# Appendix: Constant-source diffusion with a diffusivity proportional to a power of the concentration

## 1. Premises and conventions

A semiconductor fills the half-space $x\ge 0$, with $x$ measured from the surface inwards. A dopant of concentration $C(x,t)$ enters through the surface. The premises are as follows.

1. The surface stays at $x=0$, and the temperature is constant.
2. The dopant is absent at the start: $C(x,0)=0$ for $x>0$.
3. The source holds the surface concentration constant: $C(0,t)=C_s$ for $t>0$.
4. The dopant flux is $J=-D(C)\,\partial C/\partial x$, with
$$D(C)=D_s\left(\frac{C}{C_s}\right)^{g},\qquad g\ge 1, \tag{1}$$
where $D_s$ is the diffusivity at the surface concentration.
5. Dopant atoms are conserved, so that $\partial C/\partial t=-\partial J/\partial x$.

With $c=C/C_s$, premises 4 and 5 give
$$\frac{\partial c}{\partial t}=D_s\frac{\partial}{\partial x}\left(c^{g}\frac{\partial c}{\partial x}\right). \tag{2}$$

The dose $Q$ is the number of dopant atoms per unit area, $Q=\int_0^\infty C\,dx$. The depth $x_j$ is the position of the front, beyond which $C=0$.

## 2. How a diffusivity proportional to $n^2$ leads to $g=2$

Let the dopant be a singly charged donor, such as phosphorus in germanium, whose own diffusivity depends on the electron concentration $n$ as $D_P=An^2$ with constant $A$. The donors are taken to be fully ionised and mobile according to this law, and the electrons to be non-degenerate and in equilibrium. The electron current then vanishes, and with the Einstein relation the electric field is
$$E=-\frac{k_BT}{q}\,\frac{\partial \ln n}{\partial x},$$
where $q$ is the elementary charge. The donor has charge $+q$ and mobility $qD_P/k_BT$. Its diffusion and drift add up to
$$J=-D_P\left(\frac{\partial C}{\partial x}+C\,\frac{\partial \ln n}{\partial x}\right). \tag{3}$$

Charge neutrality, $n=C+p$, and $np=n_i^2$ give
$$n=\frac C2+\sqrt{\frac{C^2}{4}+n_i^2}.$$
The model takes the limit $n_i\to0$ at fixed $A$, so that $n=C$ at every depth. The two terms in the bracket of equation (3) are then equal, and
$$J=-2AC^2\,\frac{\partial C}{\partial x}.$$
This is premise 4 with $g=2$ and $D_s=2AC_s^2=2D_P(C_s)$. The factor 2 is the contribution of the field, and it belongs to $D_s$ in all that follows.

## 3. Reduction to one variable

Seek a solution in the form
$$c(x,t)=c(\eta),\qquad \eta=\frac{x}{\sqrt{D_st}}. \tag{4}$$
The derivatives of $\eta$ are $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/\sqrt{D_st}$. Let a prime denote $d/d\eta$. The left side of equation (2) becomes $-\eta c'/(2t)$, and the right side becomes $(c^gc')'/t$. The factor $1/t$ cancels:
$$(c^{g}c')'=-\frac{\eta}{2}\,c'. \tag{5}$$

The source condition becomes $c(0)=1$. For fixed $x>0$ the limit $t\to0$ means $\eta\to\infty$, so the initial condition becomes $c(\infty)=0$. Both conditions are free of $x$ and $t$ separately, which makes the form (4) consistent with the whole problem.

A profile that reaches zero at a finite $\eta_f$ is continued by $c=0$ for $\eta>\eta_f$. This continuation conserves dopant if both $c$ and the flux are continuous at $\eta_f$, which requires
$$c(\eta_f)=0,\qquad c^{g}c'\to0\quad(\eta\to\eta_f). \tag{6}$$
Sections 5 to 7 construct such a profile. Section 4 shows that no second solution of the same class exists.

## 4. Uniqueness

Consider bounded, non-negative solutions of equation (2) in conservation form that are continuous for $t>0$, vanish beyond some finite depth during $0<t<T$, and have a flux whose square is integrable over $x$ and $t$. The similarity profile belongs to this class: its flux scales as $t^{-1/2}$ and occupies a width that scales as $t^{1/2}$, so the integral of its square reduces to $\int_0^T t^{-1/2}dt$, which is finite.

Let $c_1$ and $c_2$ be two such solutions with the same initial and surface values. Define
$$z=c_1-c_2,\qquad w=\frac{c_1^{g+1}-c_2^{g+1}}{g+1},\qquad W(x,t)=\int_t^T w(x,t')\,dt'.$$
Since $c^g\,\partial c/\partial x=\partial[c^{g+1}/(g+1)]/\partial x$, subtracting the two equations gives $\partial z/\partial t=D_s\,\partial^2w/\partial x^2$. Multiply by $W$ and integrate over $x>0$ and $0<t<T$.

On the left, integrate by parts in time. The boundary terms vanish because $z=0$ at $t=0$ and $W=0$ at $t=T$. With $\partial W/\partial t=-w$ the left side is $\iint zw\,dx\,dt$.

On the right, integrate by parts in depth. The boundary terms vanish because $W=0$ at the surface and at large depth. With $\partial w/\partial x=-\partial^2W/\partial x\,\partial t$ the time integral can be carried out, and
$$\iint zw\,dx\,dt=-\frac{D_s}{2}\int_0^\infty\left[\frac{\partial W}{\partial x}(x,0)\right]^2dx\le0.$$
The function $c^{g+1}$ increases with $c\ge0$, so $z$ and $w$ have the same sign and $zw\ge0$. Both sides must therefore be zero. Hence $z=0$, and the two solutions coincide.

## 5. The front

The diffusivity ratio $u=c^g$ is a convenient unknown. From $u'=gc^{g-1}c'$ follow
$$c'=\frac{c\,u'}{gu},\qquad c^{g}c'=\frac{c\,u'}{g}. \tag{7}$$
Insert these into equation (5) and carry out the derivative:
$$\frac{c\,u''}{g}+\frac{c\,u'^2}{g^2u}+\frac{\eta\,c\,u'}{2gu}=0.$$
Multiplication by $gu/c$ gives
$$u\,u''+\frac{u'^2}{g}+\frac{\eta}{2}\,u'=0. \tag{8}$$

Look for a solution that is smooth up to the front and has a non-zero slope there. At $\eta=\eta_f$ the first term vanishes with $u$, and what remains is $u'(u'/g+\eta_f/2)=0$. Hence
$$u'(\eta_f)=-\frac{g\,\eta_f}{2}. \tag{9}$$
The flux in equation (7) is proportional to $c\,u'$, so it vanishes at the front and condition (6) holds.

To leading order near the front, $u=(g\eta_f/2)(\eta_f-\eta)$. Taking the power $1/g$ and writing $x_j=\eta_f\sqrt{D_st}$,
$$C\simeq C_s\left[\frac{g\,\eta_f^2}{2}\left(1-\frac{x}{x_j}\right)\right]^{1/g}\qquad(x\to x_j). \tag{10}$$
The concentration thus ends as $(x_j-x)^{1/g}$. Its slope at the front is finite for $g=1$ and infinite for $g>1$.

## 6. Removing the unknown front position

Measure distance from the front in units of the front depth, and scale $u$:
$$y=1-\frac{\eta}{\eta_f}=1-\frac{x}{x_j},\qquad u=\eta_f^2\,v(y). \tag{11}$$
Then $u'=-\eta_fv_y$ and $u''=v_{yy}$, where subscripts denote derivatives. Every term of equation (8) contains the factor $\eta_f^2$, which cancels:
$$v\,v_{yy}+\frac{v_y^2}{g}-\frac{1-y}{2}\,v_y=0,\qquad v(0)=0,\quad v_y(0)=\frac g2. \tag{12}$$
This problem starts at the front and contains no unknown parameter. The surface lies at $y=1$, where $c=1$ and hence $u=1$. Equation (11) then fixes the front:
$$\eta_f=\frac{1}{\sqrt{v(1)}},\qquad \frac{C}{C_s}=\left[\frac{v(y)}{v(1)}\right]^{1/g}. \tag{13}$$

## 7. Solution by a power series

Write $v=\sum_{k\ge1}a_ky^k$ with $a_1=g/2$. In equation (12) the coefficient of $y^n$ must vanish. With $j=n+2-i$ this reads
$$\sum_{i=1}^{n+1}\left[j(j-1)+\frac{ij}{g}\right]a_ia_j-\frac{n+1}{2}a_{n+1}+\frac n2a_n=0 .$$
The terms with $i=1$ and $i=n+1$ contain $a_{n+1}$. Together with the term $-(n+1)a_{n+1}/2$ they give
$$(n+1)\left[\frac{gn}{2}+1-\frac12\right]a_{n+1}=\frac{(n+1)(gn+1)}{2}\,a_{n+1}.$$
This factor is positive, so each coefficient follows from the earlier ones. For $n=1$ and $n=2$,
$$a_2=-\frac{g}{4(g+1)},\qquad a_3=\frac{g^2}{12(g+1)^2(2g+1)}. \tag{14}$$

For $n\ge3$ the terms with $i=2$ and $i=n$ contain $a_2a_n$. They combine with $na_n/2$, and the recursion becomes
$$a_{n+1}=\frac{2}{(n+1)(gn+1)}\left\{\frac{g(n-1)(n-2)+2n}{4(g+1)}\,a_n-\sum_{i=3}^{n-1}\left[j(j-1)+\frac{ij}{g}\right]a_ia_j\right\}. \tag{15}$$
The sum is empty for $n=3$, so
$$a_4=\frac{(g+3)\,a_3}{4(g+1)(3g+1)}.$$

**Convergence up to the surface.** Two bounds are needed, both for $g\ge1$. First,
$$(n+1)(gn+1)-g(n-1)(n-2)-2n=g(4n-2)-(n-1)>0,$$
so the factor multiplying $a_n$ in equation (15) is at most $1/[2(g+1)]\le1/4$.

Second, exchanging $i$ and $j$ in the sum and averaging replaces $j(j-1)$ by $[i(i-1)+j(j-1)]/2$. For $g\ge1$ the resulting weight is at most $(i+j)(i+j-1)/2=(n+2)(n+1)/2$. With the prefactor of equation (15) this becomes at most $(n+2)/(gn+1)\le(n+2)/(n+1)\le6/5$, because the sum has terms for $n\ge4$.

Equation (14) also gives $0<a_3<1/36$. Therefore $|a_k|\le b_k$ for $k\ge3$, where $b_3=1/36$ and
$$b_{n+1}=\frac{b_n}{4}+\frac65\sum_{i=3}^{n-1}b_ib_{n+2-i}.$$
The generating function $B(\zeta)=\sum_{k\ge3}b_k\zeta^{k-3}$ obeys
$$B=\frac1{36}+\frac{\zeta B}{4}+\frac65\,\zeta^2B^2 .$$
Its branch that is regular at $\zeta=0$ contains the square root of $(1-\zeta/4)^2-2\zeta^2/15$. The zero of this expression nearest to the origin is
$$\zeta_*=\frac{1}{1/4+\sqrt{2/15}},$$
which equals 1.63. The series for $v$ thus has a radius of convergence of at least $\zeta_*>1$. Both $v$ and $v_y$ may be evaluated termwise at the surface, $y=1$.

**Positivity.** Near the front $v$ and $v_y$ are positive for $y>0$. Suppose that $v_y$ had a first zero at some $y_0$ in $0<y_0\le1$. There $v(y_0)>0$, and equation (12) is a regular second-order equation with a unique solution for given $v$ and $v_y$. The constant $v=v(y_0)$ is a solution with these data, so $v$ would be constant on $0<y\le y_0$, which contradicts $v_y(0)=g/2$. Hence $v$ increases from the front to the surface. The concentration in equation (13) is positive for $0\le x<x_j$ and decreases with depth.

The constructed profile satisfies the differential equation, the surface condition, the initial condition and the front conditions. By Section 4 it is the solution of the stated problem in the class considered there. Consequently
$$x_j=\eta_f\sqrt{D_st},\qquad \eta_f=\left(\sum_{k\ge1}a_k\right)^{-1/2}. \tag{16}$$

## 8. Dose and mean depth

Integrate equation (5) from $0$ to $\eta_f$. At the front the flux vanishes, and at the surface $c=1$, so the left side gives $-c'(0)$. Integration by parts turns the right side into $\frac12\int_0^{\eta_f}c\,d\eta$, because $\eta c$ vanishes at both ends. Hence
$$\int_0^{\eta_f}c\,d\eta=-2c'(0).$$
Equation (7) at the surface gives $c'(0)=u'(0)/g=-\eta_fv_y(1)/g$. Since $Q=C_s\sqrt{D_st}\int_0^{\eta_f}c\,d\eta$,
$$Q=\kappa\,C_sx_j,\qquad \kappa=\frac2g\,v_y(1)=\frac2g\sum_{k\ge1}k\,a_k. \tag{17}$$

A second relation follows on multiplying equation (5) by $\eta$ before integrating. The left side becomes
$$\left[\eta\,c^gc'\right]_0^{\eta_f}-\int_0^{\eta_f}c^gc'\,d\eta=\frac{1}{g+1},$$
and the right side becomes $\int_0^{\eta_f}\eta c\,d\eta$. Thus
$$\int_0^{\eta_f}\eta\,c\,d\eta=\frac1{g+1}. \tag{18}$$
Dividing the first moment by the dose gives the mean depth of the dopant atoms,
$$\langle x\rangle=\frac{\int_0^{x_j}xC\,dx}{Q}=\frac{\sqrt{D_st}}{(g+1)\,\kappa\,\eta_f}. \tag{19}$$

The recursion (15), with the sums cut after $k=8$, gives the following values.

| $g$ | $x_j/\sqrt{D_st}$ | $Q/(C_sx_j)$ | $Q/(C_s\sqrt{D_st})$ |
|---|---|---|---|
| 1 | 1.616 | 0.549 | 0.887 |
| 2 | 1.090 | 0.691 | 0.753 |
| 3 | 0.8706 | 0.764 | 0.665 |

For each of the three exponents, the last retained term $a_8$ is smaller in magnitude than $10^{-5}$ of the sum for $v(1)$. Numerical integration of the truncated profiles satisfies relation (18) to within one part in $10^4$.

The depth $x/\sqrt{D_st}$ at which the concentration has fallen to a given fraction $C/C_s$ is plotted for the three exponents, from the front at $C=0$ to the surface at $C=C_s$. The front moves inwards to 1.616, 1.090 and 0.8706 diffusion lengths for $g=1$, 2 and 3, respectively, so a larger exponent gives a shallower front. For $g=2$ and $g=3$ the curves start out level at $C=0$, which is the infinite slope of the concentration at the front, whereas for $g=1$ the curve starts at a finite slope.

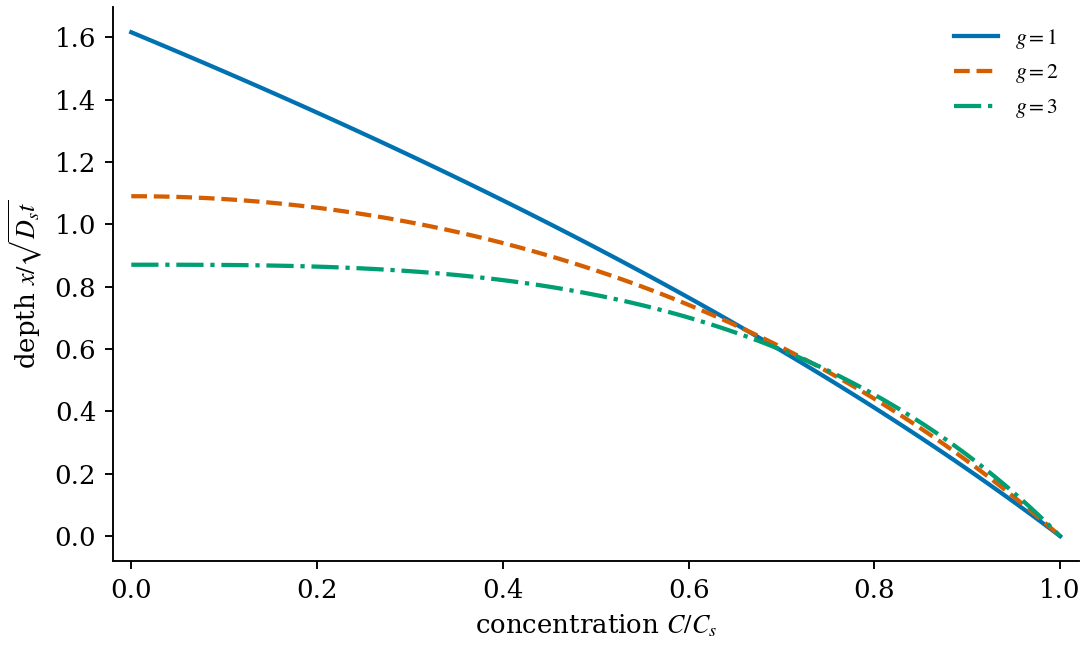

## 9. Numerical illustration: phosphorus in germanium

Consider a model germanium layer in which phosphorus obeys the premises of Sections 1 and 2, so that $g=2$. The surface concentration is assumed to be $C_s=$ 4 × 10¹⁹ cm$^{-3}$. The donor diffusivity at $n=C_s$, before the field contribution is included, is assumed to be $D_P(C_s)=$ 5 × 10⁻¹³ cm$^2$/s. The diffusion time is 60 s.

The field doubles the diffusivity, which gives $D_s=2D_P(C_s)=$ 1.00 × 10⁻¹² cm$^2$/s. The diffusion length is
$$\sqrt{D_st}=\sqrt{2D_P(C_s)\,t},$$
or 77.5 nm. Multiplication by $\eta_f=$ 1.090 places the front at $x_j=$ 84.5 nm.

Equation (17) with $\kappa=$ 0.691 gives the dose $Q=$ 2.33 × 10¹⁴ cm$^{-2}$. By equation (19) the mean depth of the phosphorus atoms is 34.3 nm.

At half the front depth, $y=1/2$, equation (13) becomes
$$C(x_j/2)=C_s\sqrt{\frac{v(1/2)}{v(1)}},$$
which equals 2.96 × 10¹⁹ cm$^{-3}$, or 0.739 of the surface value. Close to the front, equation (10) reduces to $C\simeq C_s\eta_f\sqrt{1-x/x_j}$. At constant $C_s$ and $D_s$, a fourfold diffusion time doubles both the front depth and the dose of this model layer.